# Commutating mixer: the assumption of linear current transitions

## Statement

A double-balanced commutating mixer has input transconductance $g_m$ and a resistor $R$ at each output. If its signal current is reversed by linear transitions of duration $t_s$, its voltage conversion gain is

$$G_{\rm lin}=\frac{2}{\pi}\,g_mR\,\frac{\sin x}{x},\qquad x=\pi f_{\rm LO}t_s .$$

The assumption examined here is the linear shape. For square-law switches driven by a sinusoidal LO, with the same $t_s$, the gain is instead

$$G=G_{\rm lin}\left[1-\left(\frac56-\frac{\pi}{4}\right)x^2+O(x^4)\right].$$

**Conventions.** The gain is the differential output amplitude in one sideband, $f_{\rm LO}+f_m$ or $f_{\rm LO}-f_m$, divided by the differential input amplitude at $f_m$, with $0<f_m<f_{\rm LO}$. The duration $t_s$ runs from the instant one switch of a pair turns on to the instant the other turns off.

**Premises.** The input signal is small, the switches are matched and follow the square law without delay, the tail currents come from ideal sources, and the output voltage does not affect the switch currents.

## Where the assumption enters

Let $p(\theta)$, with $\theta=2\pi f_{\rm LO}t$, be the factor by which switching multiplies the differential signal current. Then $v_{\rm out}=g_mR\,p(\theta)\,v_{\rm in}$. The fundamental $b_1\sin\theta$ of $p$ puts half its amplitude into each sideband, so $G=g_mR\,b_1/2$.

The waveform is odd, symmetric about $\theta=\pi/2$, and equal to 1 from $\theta=x$ to $\pi/2$. Integration by parts gives

$$G=\frac{2}{\pi}g_mR\,C,\qquad C=\int_0^{\pi/2}p\sin\theta\,d\theta=\int_0^{x}p'(\theta)\cos\theta\,d\theta .$$

The shape enters through the weight $p'$. A linear transition has $p'=1/x$, which gives $C=\sin x/x$.

## Proof of the correction

**Signal waveform.** Let a switching pair carry tail current $J$, and let each switch carry $\beta w^2/2$ at overdrive $w$. A differential LO voltage $v$ fixes $w_1-w_2=v$, and the current sum then fixes $w_1+w_2=\sqrt{4J/\beta-v^2}$. While both switches conduct, the current difference is

$$D(v,J)=\frac{\beta}{2}\,v\sqrt{\frac{4J}{\beta}-v^2}.$$

The two pairs carry $J\pm g_mv_{\rm in}/2$ and their outputs are cross-connected. The differential output current is therefore $g_mv_{\rm in}\,\partial D/\partial J$ to first order in $v_{\rm in}$, and $p=\partial D/\partial J$.

With the balanced overdrive $V_{\rm ov}=\sqrt{J/\beta}$ and $u=v/(\sqrt2\,V_{\rm ov})$,

$$p=\frac{u}{\sqrt{2-u^2}},\qquad |u|\le1 .$$

At $u=1$ one switch turns off and $p=1$.

**Sinusoidal drive.** Let $v=V_L\sin\theta$ with $V_L>\sqrt2\,V_{\rm ov}$. The transition ends at $\sin x=\sqrt2\,V_{\rm ov}/V_L$, and within it $\sin\theta=u\sin x$. Hence

$$C=\int_0^1\frac{2}{(2-u^2)^{3/2}}\sqrt{1-u^2\sin^2x}\;du .$$

**Expansion.** The weight integrates to 1, and its second moment is

$$\int_0^1\frac{2u^2}{(2-u^2)^{3/2}}\,du=2-\frac{\pi}{2}.$$

Since $\sin^2x=x^2+O(x^4)$,

$$C=1-\left(1-\frac{\pi}{4}\right)x^2+O(x^4).$$

Division by $\sin x/x=1-x^2/6+O(x^4)$ gives the stated correction. The curvature of the sinusoid first contributes at order $x^4$; the $x^2$ term comes from the switching pair.

## Which current must be used

The normalized tail-current difference is $D/J=u\sqrt{2-u^2}$. The second moment of its derivative is $1-\pi/4$. Using this waveform for $p$ would give the relative correction $+(\pi/8-1/3)x^2$, which has the wrong sign. The signal is a small change in $J$, so its waveform is $\partial D/\partial J$.

## Size in a model up-converter

Consider a model 130 nm CMOS up-converter with $f_{\rm LO}=$ 900 MHz. The assumed values are a differential LO amplitude $V_L=$ 0.5 V, a balanced switch overdrive $V_{\rm ov}=$ 0.2 V and a product $g_mR=$ 2. They give $x=$ 0.601 and $t_s=$ 213 ps.

| Quantity | Linear transition | Square-law pair, full integral |
|---|---|---|
| $C$ | 0.9408 | 0.9271 |
| Voltage gain | 1.198 | 1.180 |

The first correction lowers the gain by 1.73 %. The full integral lowers it by 1.46 %, or 0.128 dB, relative to the linear-transition result. In this model the $x^2$ term therefore overestimates the reduction.

The plot below shows $G/G_{\rm lin}$ against $x$ from the full integral and from the first correction; the ratio depends on $x$ alone, since $g_mR$ cancels. The two curves agree at small $x$ and have begun to separate at the model's $x=$ 0.601. At larger $x$ the full ratio turns upward and rises above 1 before $x$ reaches $\pi/2$, so there the square-law pair gives more gain than the linear transition, while the first correction keeps falling.

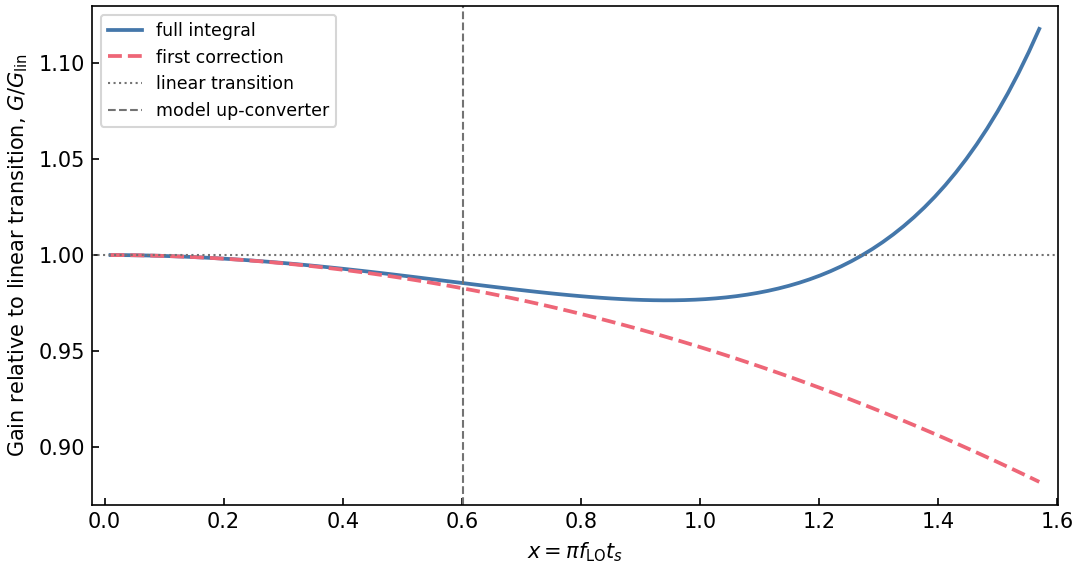

